# Drude oscillators: polarisability, dispersion and scaling

## Statement

A Drude oscillator is a particle of charge $q>0$ and mass $m$, bound to a fixed core of charge $-q$ by an isotropic spring $k=m\omega^2$. Its quantum length is $\ell=\sqrt{\hbar/(m\omega)}$. Units are Gaussian, so the polarisability is a volume:

$$\alpha=\frac{q^2}{k}=\frac{q^2}{m\omega^2}.\tag{1}$$

Two distinguishable oscillators A and B, a distance $R\gg\ell_A,\ell_B$ apart, interact through unretarded Coulomb forces. To second order in this interaction their ground-state energy shifts by $E=-C_6/R^6-C_8/R^8-\dots$, where

$$C_6^{AB}=\frac32\,\alpha_A\alpha_B\,\frac{\hbar\omega_A\omega_B}{\omega_A+\omega_B},\tag{2}$$

$$C_8^{AB}=\frac{45}{8}\,\alpha_A\alpha_B\,\hbar\omega_A\omega_B\left[\frac{\ell_A^2}{2\omega_A+\omega_B}+\frac{\ell_B^2}{\omega_A+2\omega_B}\right].\tag{3}$$

Identical oscillators have $C_6=\tfrac34\hbar\omega\alpha^2$ and $C_8=5\hbar C_6/(m\omega)$, so

$$\omega=\frac{4C_6}{3\hbar\alpha^2},\qquad m=\frac{5\hbar C_6}{\omega C_8},\qquad q=\sqrt{m\omega^2\alpha}.\tag{4}$$

An unlike pair obeys the combining rule

$$C_6^{AB}=\frac{2C_6^{AA}C_6^{BB}}{(\alpha_B/\alpha_A)\,C_6^{AA}+(\alpha_A/\alpha_B)\,C_6^{BB}}.\tag{5}$$

The two frequency regimes of $C_6^{AB}$ are separated by the ratio $\rho=\omega_B/\omega_A=1$. The $C_6$ and $C_8$ terms are formally equal at $R_8=\sqrt{C_8/C_6}$, which is of the order of the larger quantum length and so lies outside the range $R\gg\ell_A,\ell_B$. The model with dipole coupling alone becomes unstable at $R_c=(4\alpha_A\alpha_B)^{1/6}$.

## Proof

In a static field $F$ along $x$ the potential is

$$\tfrac12kx^2-qFx=\tfrac12k\left(x-\frac{qF}{k}\right)^2-\frac{q^2F^2}{2k}.$$

The well shifts rigidly, so the classical and quantum mean dipoles both equal $q^2F/k$, which proves (1).

Let the $z$ axis point from A to B, and measure each displacement from its own core. Expanding the four Coulomb terms gives $V=V_3+V_4+\dots$, with

$$V_3=\frac{q_Aq_B}{R^3}(x_Ax_B+y_Ay_B-2z_Az_B),\qquad V_4=\frac{3q_Aq_B}{2R^4}(W_{AB}-W_{BA}),$$

$$W_{AB}=(x_A^2+y_A^2-2z_A^2)z_B+2z_A(x_Ax_B+y_Ay_B).$$

Each multipole term is a harmonic polynomial of degree $n_A\ge1$ in A's coordinates and $n_B\ge1$ in B's. It turns the ground state into an eigenstate with angular momenta $n_A,n_B$ and excitation energy $\hbar(n_A\omega_A+n_B\omega_B)$. The first-order energy and the cross terms therefore vanish, and each term contributes minus its mean square divided by its excitation energy.

The ground-state coordinates are independent Gaussians of variance $\ell^2/2$, so

$$\langle V_3^2\rangle=\frac{6q_A^2q_B^2}{R^6}\,\frac{\ell_A^2\ell_B^2}{4},\qquad\langle W_{AB}^2\rangle=(12+4+4)\,\frac{\ell_A^4\ell_B^2}{8}.$$

With $q^2\ell^2=\hbar\omega\alpha$ these give (2) and (3). Setting A = B and solving gives (4). Inserting each frequency from (4) into (2) gives (5).

## Dimensional analysis

The four quantities $q,m,\omega,\hbar$ span three dimensions and leave one dimensionless group,

$$g=\frac{q^2}{\hbar\omega\ell}=\frac{\alpha}{\ell^3}.$$

Since $V\propto q^2$, the second-order coefficients of a like pair scale as $C_n\propto\hbar\omega\,g^2\ell^n$. Thus $C_6\propto\hbar q^4/(m^2\omega^3)$ and $C_8\propto\hbar^2q^4/(m^3\omega^4)$. Both vanish as $\hbar\to0$ at fixed $q,m,\omega$, while $\alpha$ is unchanged.

## Limits and crossovers

**Driving frequency.** The equation $m(\ddot x+\omega^2x)=qF\cos\nu t$ gives $\alpha(\nu)=\alpha/(1-\nu^2/\omega^2)$. For $\nu\ll\omega$ this is $\alpha(1+\nu^2/\omega^2+\dots)$. For $\nu\gg\omega$ it approaches the free-particle response, as $-[q^2/(m\nu^2)](1+\omega^2/\nu^2+\dots)$. The pole at $\nu=\omega$ separates the two regimes.

**Frequency ratio.** Expanding (2) gives

$$C_6^{AB}=\tfrac32\hbar\alpha_A\alpha_B\times\begin{cases}\omega_B(1-\rho+\dots),&\rho\ll1,\\ \omega_A(1-1/\rho+\dots),&\rho\gg1.\end{cases}$$

The slower oscillator sets the energy scale, and the leading asymptotes cross at $\rho=1$. Around that point

$$\frac{C_6^{AB}}{\sqrt{C_6^{AA}C_6^{BB}}}=\frac{2\sqrt\rho}{1+\rho}=1-\frac{(\ln\rho)^2}{8}+\dots\tag{6}$$

Because $2\sqrt\rho\le1+\rho$, the geometric mean is an upper bound.

**Distance and mass.** The $C_8$ term corrects the $C_6$ term by the fraction $(R_8/R)^2$, where

$$R_8^2=\frac{15}{4}\left[\ell_A^2\,\frac{1+\rho}{2+\rho}+\ell_B^2\,\frac{1+\rho}{1+2\rho}\right].\tag{7}$$

Both fractions in the bracket lie between $\tfrac12$ and $1$, so $R_8$ is of the order of the larger quantum length. For small $\rho$ at fixed lengths the bracket is $\ell_A^2(\tfrac12+\tfrac14\rho)+\ell_B^2(1-\rho)+O(\rho^2)$. Large $\rho$ follows by exchanging A with B and $\rho$ with $1/\rho$.

At fixed polarisabilities and frequencies, $C_6$ is independent of the masses, while each term of (7) varies as its own $1/m$. The ratio of A's term to B's is $m_B/(\mu m_A)$, with $\mu=(2+\rho)/[\rho(1+2\rho)]$. B's quadrupole thus dominates for $m_B/m_A\ll\mu$ and A's for $m_B/m_A\gg\mu$, with this ratio or its inverse as the relative correction.

**Coupling strength.** Keep $V_3$ alone and define $\lambda=\sqrt{\alpha_A\alpha_B}/R^3$. Each Cartesian direction has a mass-weighted force matrix with diagonal elements $\omega_A^2,\omega_B^2$ and off-diagonal element $c\lambda\omega_A\omega_B$, where $c=1,1,-2$. The squared sum of its two frequencies is the trace plus twice the square root of the determinant. The zero-point shift is therefore

$$E_{\rm dip}=\frac\hbar2\sum_c\left[\sqrt{\omega_A^2+\omega_B^2+2\omega_A\omega_B\sqrt{1-c^2\lambda^2}}-\omega_A-\omega_B\right].$$

For small $\lambda$, the sums $\sum c^2=6$ and $\sum c^4=18$ give

$$E_{\rm dip}=-\frac{C_6^{AB}}{R^6}\left[1+\frac34\left(1+\frac{\rho}{(1+\rho)^2}\right)\lambda^2+\dots\right].\tag{8}$$

As $\lambda\to\tfrac12$, the lower axial mode softens as $\Omega^2\simeq(1-4\lambda^2)\,\omega_A^2\omega_B^2/(\omega_A^2+\omega_B^2)$. For $\lambda>\tfrac12$, that is $R<R_c$, this dipole-coupled model has no ground state. A like pair has $R_c/R_8=(2g)^{1/3}/\sqrt5$, so $R_c<R_8$ when $g<5^{3/2}/2$.

## A model Li–K pair

The values of $\alpha$, $C_6$ and $C_8$ below are assumed round parameters, so all results are the model's. Atomic units are used, with lengths in bohr ($a_0$) and energies in hartree ($E_h$). The oscillator parameters follow from (4).

| Quantity | A (model Li) | B (model K) |
|---|---|---|
| $\alpha$, assumed | 160 | 300 |
| $C_6$, assumed | 1400 | 4000 |
| $C_8$, assumed | 80000 | 400000 |
| $\omega$ | 0.0729 | 0.0593 |
| $m$ | 1.20 | 0.844 |
| $q$ | 1.01 | 0.943 |
| $\ell$ | 3.38 | 4.47 |
| $g$ | 4.14 | 3.35 |

Rule (5) gives $C_6^{AB}$ = 2354 $E_ha_0^6$. With $\rho$ = 0.813, this lies 0.535% below the geometric mean; the leading correction in (6) gives 0.538%.

Equation (3) gives $C_8^{AB}$ = 1.87 × 10⁵ $E_ha_0^8$. The mass ratio 0.703 is below $\mu$ = 1.32, so the K quadrupole supplies the larger share, 65%.

The length $R_8$ = 8.91 $a_0$ exceeds $R_c$ = 7.60 $a_0$. At $R$ = 30 $a_0$ the leading energy is −3.23 × 10⁻⁶ $E_h$. The $C_8$ term adds 8.8% to its magnitude, and the $\lambda^2$ correction in (8) adds the smaller amount of 0.0062%.

The gap between the two corrections widens with distance, because the $C_8$ fraction falls as $R^{-2}$ and the $\lambda^2$ term only starts to compete at short range, falling as $R^{-6}$. Both are plotted relative to $-C_6^{AB}/R^6$ for the tabulated Li–K parameters, from just above $R_c$ = 7.60 $a_0$ outward, together with the full correction contained in $E_{\rm dip}$. The full correction rises well above its $\lambda^2$ term only near $R_c$, where $R\gg\ell_A,\ell_B$ no longer holds, and even there it stays below the $C_8$ fraction.

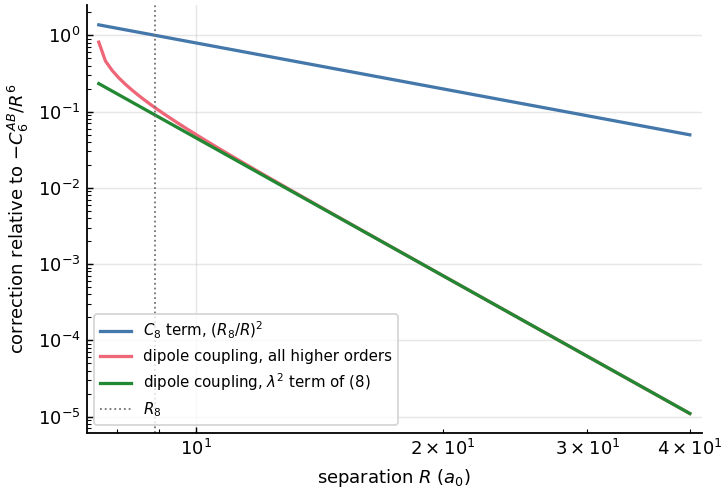

